# The total-moment sum rule: notes in the margin

For $N$ spins of length $S$ on a Bravais lattice, the dynamic structure factor obeys

$$\frac1N\sum_{\mathbf Q\in\text{zone}}\int_{-\infty}^{\infty}d\omega\sum_{\alpha=x,y,z}\mathcal S^{\alpha\alpha}(\mathbf Q,\omega)=S(S+1).\tag{1}$$

## 1. At "spins of length S": premises and conventions

- **P1.** Each site $\mathbf R_j$ of a Bravais lattice with periodic boundaries carries one dimensionless spin $\mathbf S_j$, with the same quantum number $S$ at every site.
- **P2.** The Hamiltonian $H$ is independent of time and acts within the $(2S+1)^N$ states of these spins. It may contain any exchange, anisotropy or static field.
- **P3.** The state is stationary. Its density matrix is diagonal in a basis of eigenstates $|\lambda\rangle$ of $H$, with energies $E_\lambda$ and probabilities $p_\lambda$ that add to one.

The Fourier components of the spin are

$$S^\alpha_{\mathbf Q}=\frac1{\sqrt N}\sum_j e^{-i\mathbf Q\cdot\mathbf R_j}S^\alpha_j,\qquad (S^\alpha_{\mathbf Q})^\dagger=S^\alpha_{-\mathbf Q},$$

and the dynamic structure factor is defined by

$$\mathcal S^{\alpha\beta}(\mathbf Q,\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,\langle S^\alpha_{\mathbf Q}(t)\,S^\beta_{-\mathbf Q}(0)\rangle .\tag{2}$$

Here $\hbar\mathbf Q$ and $\hbar\omega$ are the momentum and energy given to the spins. The factor $N^{-1/2}$ makes (2) a quantity per spin. Mean values are not subtracted, so (2) includes the elastic scattering. A structure factor per unit energy is (2) divided by $\hbar$, and its integral over energy has the same value.

## 2. At "integrate over frequency": the times become equal

Write $S^\alpha_{\mathbf Q}(t)=e^{iHt/\hbar}S^\alpha_{\mathbf Q}e^{-iHt/\hbar}$ and insert a complete set of eigenstates $|\mu\rangle$ between the two operators. Each term then oscillates as $e^{-i\omega_{\mu\lambda}t}$, with $\hbar\omega_{\mu\lambda}=E_\mu-E_\lambda$. The time integral gives $2\pi$ times a delta function, so

$$\mathcal S^{\alpha\alpha}(\mathbf Q,\omega)=\sum_{\lambda,\mu}p_\lambda\,|\langle\mu|S^\alpha_{-\mathbf Q}|\lambda\rangle|^2\,\delta(\omega-\omega_{\mu\lambda}).\tag{3}$$

Every term is non-negative. A restricted range of $\mathbf Q$ or $\omega$ therefore holds no more weight than the full range.

On integration over the whole frequency axis each delta function gives one, wherever it lies. The energies drop out, and completeness, $\sum_\mu|\mu\rangle\langle\mu|=1$, removes the sum over final states:

$$\int d\omega\,\mathcal S^{\alpha\alpha}(\mathbf Q,\omega)=\langle S^\alpha_{\mathbf Q}S^\alpha_{-\mathbf Q}\rangle=\frac1N\sum_{j,l}e^{-i\mathbf Q\cdot(\mathbf R_j-\mathbf R_l)}\langle S^\alpha_jS^\alpha_l\rangle .\tag{4}$$

This is the equal-time structure factor. It still depends on the state.

## 3. At "average over the zone": the sites become equal

Let the crystal have $N_i$ cells along the primitive vector $\mathbf a_i$, and let $\mathbf b_i$ be the reciprocal vectors, with $\mathbf a_i\cdot\mathbf b_k=2\pi\delta_{ik}$. One zone contains the $N$ wave vectors $\mathbf Q=\sum_i(\nu_i/N_i)\mathbf b_i$, with $\nu_i=0,\dots,N_i-1$. For $\mathbf R_j-\mathbf R_l=\sum_i r_i\mathbf a_i$ the sum over $\mathbf Q$ factorises into geometric sums $\sum_{\nu_i}e^{-2\pi i\nu_ir_i/N_i}$.

If $r_i$ is a multiple of $N_i$, every term of such a sum is one and the sum is $N_i$. Otherwise its ratio differs from one while the $N_i$-th power of the ratio equals one, and the sum vanishes. Hence

$$\frac1N\sum_{\mathbf Q}e^{-i\mathbf Q\cdot(\mathbf R_j-\mathbf R_l)}=\delta_{jl}.\tag{5}$$

Applied to (4), this removes every pair of distinct sites:

$$\frac1N\sum_{\mathbf Q}\int d\omega\,\mathcal S^{\alpha\alpha}(\mathbf Q,\omega)=\frac1N\sum_j\langle(S^\alpha_j)^2\rangle .\tag{6}$$

Adding a reciprocal lattice vector to $\mathbf Q$ leaves $S^\alpha_{\mathbf Q}$ unchanged, so any primitive cell of the reciprocal lattice serves as the zone. For $N\to\infty$ the average becomes the integral over that cell divided by its volume. Below, the *weight* of a part of the spectrum means its frequency integral averaged over the zone.

## 4. At "sum over components": the state drops out

By P1, $(S^x_j)^2+(S^y_j)^2+(S^z_j)^2=S(S+1)$ is an operator identity at each site. Summing (6) over $\alpha$ and using $\sum_\lambda p_\lambda=1$ gives (1). The proof used P1 to P3 and nothing else, so within these premises a change of temperature, field or coupling moves weight in $\mathbf Q$ and $\omega$ and conserves its total.

For $S\ge1$, $(S^\alpha_j)^2$ has more than one eigenvalue, so a single component is not fixed in this way. A spin 1 in the state $S^z=0$ has weight 0 in the $zz$ component and weight 1 in each of the other two. If the state is invariant under spin rotations, each of the three components carries the weight $S(S+1)/3$.

For unpolarised neutrons and spin-only moments fixed at the sites, the magnetic cross-section in the dipole approximation is proportional to

$$\frac{k_f}{k_i}\,|F(\mathbf Q)|^2\sum_{\alpha\beta}(\delta_{\alpha\beta}-\hat Q_\alpha\hat Q_\beta)\,\mathcal S^{\alpha\beta}(\mathbf Q,\omega).$$

Here $k_i$ and $k_f$ are the neutron wave numbers, $F$ is the magnetic form factor and $\hat{\mathbf Q}=\mathbf Q/|\mathbf Q|$. When both $H$ and the state are rotationally invariant, $\mathcal S^{\alpha\beta}=\delta_{\alpha\beta}\mathcal S^{zz}$ and the double sum equals $2\mathcal S^{zz}$. With the prefactors divided out, its weight is then $\tfrac23S(S+1)$.

## 5. At the lower limit: negative frequencies count

Take thermal probabilities, $p_\lambda\propto e^{-E_\lambda/k_BT}$. Write (3) at $(-\mathbf Q,-\omega)$ and exchange the labels $\lambda$ and $\mu$. The squared matrix element returns to its form in (3), while $p_\lambda$ is replaced by $p_\mu=p_\lambda e^{-\hbar\omega/k_BT}$. This gives detailed balance,

$$\mathcal S^{\alpha\alpha}(-\mathbf Q,-\omega)=e^{-\hbar\omega/k_BT}\,\mathcal S^{\alpha\alpha}(\mathbf Q,\omega).$$

Let $L(\omega)$ be the zone average of $\sum_\alpha\mathcal S^{\alpha\alpha}$. The zone contains $-\mathbf Q$ along with $\mathbf Q$, up to a reciprocal lattice vector, so $L(-\omega)=e^{-\hbar\omega/k_BT}L(\omega)$. With $W_0$ the weight at $\omega=0$, equation (1) becomes

$$W_0+\int_{0^+}^\infty d\omega\,\bigl(1+e^{-\hbar\omega/k_BT}\bigr)L(\omega)=S(S+1).$$

In a ground state no transition lowers the energy, and the weight at negative frequency is zero.

## 6. At "Bravais lattice": what a basis changes

Equation (5) requires the separation of any two spins to be a lattice vector. To see the effect of a basis, take a chain of period $\ell$ with two spins per cell, a distance $d<\ell$ apart, and put each pair in a singlet. From $(\mathbf S_1+\mathbf S_2)^2=0$ follows $\langle\mathbf S_1\cdot\mathbf S_2\rangle=-S(S+1)$, and different pairs are uncorrelated. Equation (4), summed over components, gives $S(S+1)(1-\cos Qd)$. Its average over $|Q|<Q_m$ is

$$S(S+1)\left[1-\frac{\sin Q_md}{Q_md}\right].$$

For the first zone, $Q_m=\pi/\ell$, this is less than $S(S+1)$. The value in (1) is recovered as $Q_m\to\infty$, where the interference within the cell averages to zero.

## 7. At "Bragg weight": a square of a mean

Write $\mathbf S_j=\mathbf m_j+\delta\mathbf S_j$ with $\mathbf m_j=\langle\mathbf S_j\rangle$. By P3, $\mathbf m_j$ is independent of time and $\langle\delta\mathbf S_j(t)\rangle=0$. The cross terms in (2) therefore vanish:

$$\mathcal S^{\alpha\alpha}(\mathbf Q,\omega)=|m^\alpha_{\mathbf Q}|^2\,\delta(\omega)+\mathcal S^{\alpha\alpha}_{\rm fl}(\mathbf Q,\omega).$$

Here $m^\alpha_{\mathbf Q}=\langle S^\alpha_{\mathbf Q}\rangle$. The fluctuation part $\mathcal S_{\rm fl}$ has the form (3) with $\delta S$ in place of $S$, so it too is non-negative. By (5), the weight of the first term is

$$W_B=\frac1N\sum_{\mathbf Q}|\mathbf m_{\mathbf Q}|^2=\frac1N\sum_j|\mathbf m_j|^2.\tag{7}$$

Let the pattern be periodic, $\mathbf m_j=\sum_{\boldsymbol\tau}\mathbf c_{\boldsymbol\tau}e^{i\boldsymbol\tau\cdot\mathbf R_j}$, with a fixed set of wave vectors $\boldsymbol\tau$ in the zone. Then $|\mathbf m_{\mathbf Q}|^2$ equals $N|\mathbf c_{\boldsymbol\tau}|^2$ at $\mathbf Q=\boldsymbol\tau$ and zero elsewhere. These are the magnetic Bragg peaks. Each has a height proportional to $N$ and occupies one of the $N$ points, so its weight stays finite as $N\to\infty$.

For collinear order with $\mathbf m_j=\pm m\hat{\mathbf z}$, equation (7) gives $W_B=\langle S^z_j\rangle^2$. The mean is that of one site, and it is squared before the sites are summed. An ordered state may be selected by a small field in $H$, which P2 allows. Since (1) holds for each $N$ and each field, it also holds when $N\to\infty$ and the field is then removed.

## 8. At "at most S/(S+1)": the bound and the remainder

The length $|\mathbf m_j|$ is the expectation value of the spin component along $\mathbf m_j$. That component has no eigenvalue above $S$, so $|\mathbf m_j|\le S$ and

$$\frac{W_B}{S(S+1)}\le\frac{S^2}{S(S+1)}=\frac S{S+1}.\tag{8}$$

Equality requires every spin to be in its state of maximal projection along some axis. The largest Bragg fraction is $1/3$ for $S=1/2$ and $1/2$ for $S=1$. The fluctuations carry the remainder $S(S+1)-W_B$, which is at least $S$.

The remainder need not be inelastic. For $H=0$ with all states equally probable, $\mathbf m_j=0$ and every $\omega_{\mu\lambda}$ vanishes. The whole of $S(S+1)$ is then elastic and independent of $\mathbf Q$, with no Bragg peak. A division of the remainder into magnon contributions thus needs further premises.

## 9. At "the remainder": longitudinal and transverse parts

Assume collinear order along $z$ with equivalent sites. On the sites whose mean spin points down, rotate the axes by $\pi$ about $x$, and call the spin in these local axes $\tilde{\mathbf S}_j$. The rotation changes the signs of two components and leaves the squares in (6) unchanged.

Define the spin deviation $n_j=S-\tilde S^z_j$, with eigenvalues $0,1,\dots,2S$ and mean $\bar n$. The $zz$ weight is $\langle(S-n_j)^2\rangle$. It consists of the Bragg weight $W_B$ and a longitudinal fluctuation weight $W_L$, and subtracting it from (1) leaves the transverse weight $W_T$:

$$W_B=(S-\bar n)^2,\qquad W_L=\langle n_j^2\rangle-\bar n^2,\qquad W_T=S+2S\bar n-\langle n_j^2\rangle .\tag{9}$$

For a fully polarised ferromagnet $n_j=0$, so the three weights are $S^2$, $0$ and $S$. Let its Hamiltonian conserve the total $S^z$ and be invariant under lattice translations. There is one state with a single deviation for each wave vector, so that state is an eigenstate, the magnon. The transverse operators create this state and no other. The bound (8) is then reached, and the entire remainder is one-magnon scattering.

## 10. At "one-magnon and multimagnon": the harmonic antiferromagnet

Take a hypercubic lattice with even $N_i$ and $z$ nearest neighbours, an exchange $J\,\mathbf S_j\cdot\mathbf S_l$ on each bond with $J>0$, and a staggered field term $-h\sum_j\tilde S^z_j$ with $h>0$. In the local axes a bond reads

$$\mathbf S_j\cdot\mathbf S_l=\tfrac12(\tilde S^+_j\tilde S^+_l+\tilde S^-_j\tilde S^-_l)-\tilde S^z_j\tilde S^z_l .$$

The Holstein–Primakoff representation is $n_j=a_j^\dagger a_j$ and $\tilde S^+_j=\sqrt{2S-n_j}\,a_j$, with boson operators $a_j$. The added premise of this note is that averages are taken in the ground state of the part of $H$ quadratic in the bosons, and that the spin operators are expanded in $1/S$ at fixed $\bar n$. Up to a constant, that part is

$$H_2=\sum_{\mathbf k}\Bigl[A\,a^\dagger_{\mathbf k}a_{\mathbf k}+\tfrac12B_{\mathbf k}\bigl(a_{\mathbf k}a_{-\mathbf k}+a^\dagger_{\mathbf k}a^\dagger_{-\mathbf k}\bigr)\Bigr],$$

with $A=zJS+h$ and $B_{\mathbf k}=JS\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}$, where $\boldsymbol\delta$ runs over the neighbours.

Substitute $a_{\mathbf k}=u_{\mathbf k}b_{\mathbf k}-v_{\mathbf k}b^\dagger_{-\mathbf k}$ with $u_{\mathbf k}^2-v_{\mathbf k}^2=1$. The pair terms cancel for $u_{\mathbf k}^2+v_{\mathbf k}^2=A/\varepsilon_{\mathbf k}$ and $2u_{\mathbf k}v_{\mathbf k}=B_{\mathbf k}/\varepsilon_{\mathbf k}$, where $\varepsilon_{\mathbf k}=\sqrt{A^2-B_{\mathbf k}^2}$ is the magnon energy. In the vacuum of the magnons $b_{\mathbf k}$,

$$\bar n=\frac1{2N}\sum_{\mathbf k}\Bigl(\frac A{\varepsilon_{\mathbf k}}-1\Bigr),\qquad\langle a_ja_j\rangle=-\frac1{2N}\sum_{\mathbf k}\frac{B_{\mathbf k}}{\varepsilon_{\mathbf k}}=0.\tag{10}$$

The second sum vanishes because a shift of $\mathbf k$ by the antiferromagnetic wave vector reverses $B_{\mathbf k}$ and preserves $\varepsilon_{\mathbf k}$. Wick's theorem then gives $\langle n_j^2\rangle=\bar n^2+\bar n(1+\bar n)$, and (9) becomes

$$W_B=(S-\bar n)^2,\qquad W_L=\bar n(1+\bar n),\qquad W_T=(S-\bar n)(1+2\bar n).\tag{11}$$

The operator $n_j-\bar n$ is bilinear in the magnon operators and has zero mean. Acting on the vacuum it creates two magnons, so $W_L$ is two-magnon weight.

For the transverse part, expand the square root and use Wick's theorem in the form $a^\dagger aa=2\bar n\,a+{:}a^\dagger aa{:}$, where the colons denote normal order in the magnon operators:

$$\tilde S^+=\sqrt{2S}\,\Bigl[\Bigl(1-\frac{\bar n}{2S}\Bigr)a-\frac{{:}a^\dagger aa{:}}{4S}+O(S^{-2})\Bigr].$$

The term linear in $a$ creates one magnon. Its contribution to $W_T=\tfrac12\langle\tilde S^+\tilde S^-+\tilde S^-\tilde S^+\rangle$ is

$$S\Bigl(1-\frac{\bar n}{2S}\Bigr)^2(1+2\bar n)=(S-\bar n)(1+2\bar n)+O(1/S).$$

The cubic term creates three magnons with an amplitude of order $S^{-1/2}$, hence with a weight of order $1/S$. Through order $S^0$, the three entries of (11) are therefore the Bragg, two-magnon and one-magnon weights, and they add to $S(S+1)$.

Truncating at $\tilde S^+=\sqrt{2S}\,a$ would give $S(1+2\bar n)$ for the one-magnon weight. Combined with $W_B$ and $W_L$ from (11), this exceeds the sum rule by $\bar n(1+2\bar n)$, because a term of order $S^0$ has been dropped in one weight and kept in the others.

## 11. At "chain": a spectrum without Bragg weight

For a chain, let $q$ be the wave number times the spin spacing, so that $z=2$ and $B_q=2JS\cos q$. With $\kappa=(1+h/2JS)^{-1}$ and $N\to\infty$, equation (10) gives

$$\bar n=\frac1\pi\int_0^{\pi/2}\frac{dq}{\sqrt{1-\kappa^2\cos^2q}}-\frac12 .$$

As $h\to0$ the integrand tends to $1/\sin q$ and the integral diverges. This contradicts $\bar n\le2S$, so the premise behind (11) cannot hold for the chain in zero field. Equations (1) and (7) do not use that premise.

As a model Haldane chain, take the spin-1 ring of Affleck, Kennedy, Lieb and Tasaki (AKLT) at zero temperature:

$$H=J\sum_j\Bigl[\mathbf S_j\cdot\mathbf S_{j+1}+\tfrac13(\mathbf S_j\cdot\mathbf S_{j+1})^2\Bigr]=2J\sum_jP_j-\tfrac23NJ .$$

For pair spin 0, 1 and 2 the product $\mathbf S_j\cdot\mathbf S_{j+1}$ equals $-2$, $-1$ and $1$, so the bracket equals $-2/3$, $-2/3$ and $4/3$. This proves the second form, in which $P_j$ projects the pair $j,j+1$ onto spin 2. A state annihilated by every $P_j$ is a ground state, with energy $E_0=-\tfrac23NJ$.

Such a state $|\psi\rangle$ has the amplitudes $\operatorname{tr}(M^{s_1}\cdots M^{s_N})$ in the basis $S^z_j=s_j$, where

$$M^{1}=\sqrt{\tfrac23}\,\sigma^+,\qquad M^0=-\sqrt{\tfrac13}\,\sigma^z,\qquad M^{-1}=-\sqrt{\tfrac23}\,\sigma^-,$$

and $\sigma^\pm=(\sigma^x\pm i\sigma^y)/2$ are formed from the Pauli matrices. The five spin-2 amplitudes of a pair contain the combinations $M^{\pm1}M^{\pm1}$, $M^{\pm1}M^0+M^0M^{\pm1}$ and $M^1M^{-1}+2M^0M^0+M^{-1}M^1$. Each is the zero matrix, so $P_j|\psi\rangle=0$.

By the AKLT theorem, this ground state of a long ring is unique and separated from the excited states by a gap. A unique ground state of a rotationally invariant $H$ is a singlet, so $\mathbf m_j=0$ and $W_B=0$. Uniqueness also leaves $\mu=\lambda$ as the sole elastic term in (3), and that term vanishes. The whole weight $S(S+1)=2$ lies at positive frequency, shared equally by the three components.

## 12. Where the chain puts its weight in wave number

In an expectation value, each site without an operator contributes the map $\mathcal E(X)=\sum_sM^sXM^{s\dagger}$ on $2\times2$ matrices. A site carrying $S^z$ contributes $\mathcal F(X)=\sum_ss\,M^sXM^{s\dagger}$. Multiplying out gives

$$\mathcal E(\mathbb 1)=\mathbb 1,\qquad\mathcal E(\sigma^\alpha)=-\tfrac13\sigma^\alpha,\qquad\mathcal F(\mathbb 1)=\tfrac23\sigma^z,\qquad\mathcal F(\sigma^z)=-\tfrac23\mathbb 1 .$$

As $N\to\infty$, the long string of maps $\mathcal E$ that closes the ring projects onto $\mathbb 1$, and the norm of $|\psi\rangle$ tends to one. For $r\ge1$,

$$\langle S^z_0S^z_r\rangle=\tfrac12\operatorname{tr}\bigl[\mathcal F\mathcal E^{r-1}\mathcal F(\mathbb 1)\bigr]=\tfrac43\bigl(-\tfrac13\bigr)^r .$$

On one site, $\sum_ss^2M^sM^{s\dagger}=\tfrac23\mathbb 1$ gives $\langle(S^z_0)^2\rangle=2/3$. The equal-time structure factor (4) is then a geometric series:

$$C(q)=\frac23+\frac83\sum_{r\ge1}\bigl(-\tfrac13\bigr)^r\cos qr=\frac23-\frac43\,\frac{1+3\cos q}{5+3\cos q}=\frac{2(1-\cos q)}{5+3\cos q}.\tag{12}$$

It vanishes at $q=0$ and has its maximum $C(\pi)=2$, a height that stays finite as $N\to\infty$. It falls to half of this at $|q-\pi|=\arccos(3/5)$.

Put $q=\pi+p$, so that $C=-\tfrac23+\tfrac{16}3(5-3\cos p)^{-1}$. An antiderivative of $(5-3\cos p)^{-1}$ is $\tfrac12\arctan[2\tan(p/2)]$. The window $|p|<\Delta$ therefore holds the following fraction of the total weight 2:

$$f(\Delta)=\frac32\int_{-\Delta}^{\Delta}\frac{dp}{2\pi}\,C(\pi+p)=\frac{4\arctan[2\tan(\Delta/2)]-\Delta}{\pi}.\tag{13}$$

As $\Delta\to\pi$ this tends to $(2\pi-\pi)/\pi=1$, in agreement with (1).

## 13. How much an energy cutoff can miss

Multiply (3) by $\hbar\omega$ and integrate. Completeness gives the first moment

$$I(q)=\int d\omega\,\hbar\omega\,\mathcal S^{zz}(q,\omega)=\langle S^z_q(H-E_0)S^z_{-q}\rangle=2J\sum_j\bigl\|P_jS^z_{-q}|\psi\rangle\bigr\|^2 .$$

The spins outside the pair $j,j+1$ commute with $P_j$, and so does $S^z_j+S^z_{j+1}$. Their terms vanish because $P_j|\psi\rangle=0$. What remains is $D=S^z_j-S^z_{j+1}$, with a coefficient of squared modulus $|1-e^{iq}|^2/4N=(1-\cos q)/2N$. Thus $I(q)=J(1-\cos q)\langle DP_jD\rangle$.

In the singlet $|\psi\rangle$ the density matrix of a pair is rotationally invariant. Let $w_0$ and $w_1$ be the probabilities of pair spin 0 and 1. They obey $w_0+w_1=1$ and $-2w_0-w_1=3\langle S^z_0S^z_1\rangle=-4/3$. Hence $w_1=2/3$, and each triplet state has probability $2/9$.

Being a vector component, $D$ does not connect spin 0 to spin 2. In the basis $|s_j,s_{j+1}\rangle$ it turns the triplet state $(|1,0\rangle-|0,1\rangle)/\sqrt2$ into the spin-2 state $(|1,0\rangle+|0,1\rangle)/\sqrt2$, which contributes 1. The triplet state of opposite projection also contributes 1. The third triplet state becomes $\sqrt2\,(|1,-1\rangle+|{-1},1\rangle)$, whose squared overlap with the spin-2 state $(|1,-1\rangle+2|0,0\rangle+|{-1},1\rangle)/\sqrt6$ is $4/3$. So $\langle DP_jD\rangle=\tfrac29\,(1+1+\tfrac43)=\tfrac{20}{27}$, and

$$I(q)=\tfrac{20}{27}J(1-\cos q),\qquad\bar E(q)=\frac{I(q)}{C(q)}=\tfrac{10}{27}J(5+3\cos q).\tag{14}$$

Here $\bar E(q)$ is the mean energy of the spectrum at $q\ne0$, however that spectrum is divided between a single line and a continuum. The mean energy of the whole weight is the ratio of the zone averages of $I$ and $C$, which is $10J/9$.

All the weight is non-negative and lies at positive energy. The part above a cutoff $E_c$ is therefore at most the first moment divided by $E_c$. Integrating $I$ over the window with the normalisation of (13) bounds the fraction $f_c$ that lies inside the window and below the cutoff:

$$f(\Delta)-\frac{10J}{9E_c}\,\frac{\Delta+\sin\Delta}{\pi}\le f_c\le f(\Delta).\tag{15}$$

## 14. Numbers for the model Haldane chain

Take an assumed exchange $J$ of 20 meV and a cutoff $E_c$ of 100 meV. The results belong to the model of note 11 at zero temperature and $N\to\infty$. By (14), the mean energy is 14.8 meV at $q=\pi$, and that of the whole weight is 22.2 meV. Equations (13) and (15) give the following shares of the total weight in windows centred on $q=\pi$.

| Share of the zone, $\Delta/\pi$ | Share of the weight at all energies (%) | Lower bound on the share below $E_c$ (%) |
|---|---|---|
| 1/10 | 29.1 | 24.7 |
| 0.295 (half maximum) | 70.5 | 58.3 |
| 1/2 | 91.0 | 72.8 |
| 1 | 100 | 77.8 |

Of the total weight 2, the bound (8) would allow a spin-1 magnet to place as much as 1 in Bragg peaks, and this chain places none there. The window between the half-maximum points of $C(q)$ covers 29.5 % of the zone and holds an inelastic weight of 1.41, of which at least 1.17 lies below 100 meV.

How much of the sum rule does a window of any given width around $q=\pi$ collect? The figure shows the share $f(\Delta)$ of (13) and the lower bound of (15) for $J$ = 20 meV and $E_c$ = 100 meV, with the share $f_c$ below the cutoff lying between the two curves. Both rise at first much faster than the straight line of a weight independent of $q$ and then flatten, so that widening the window from half the zone to all of it raises the bound only from 72.8 % to 77.8 %.

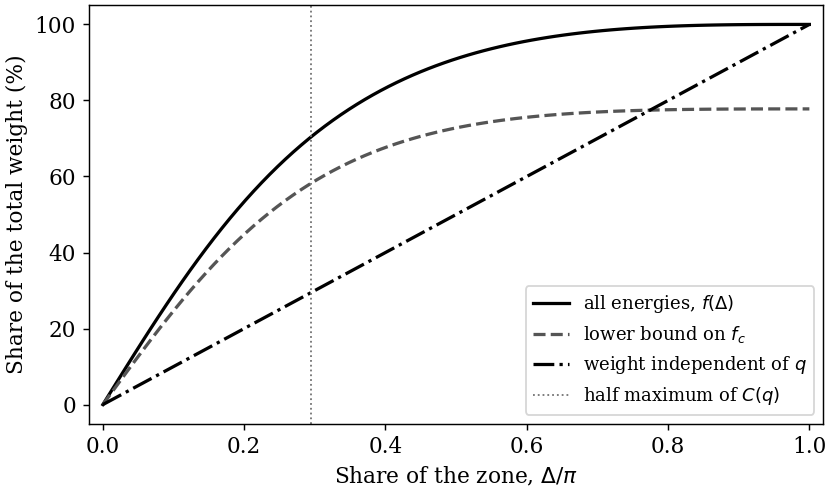

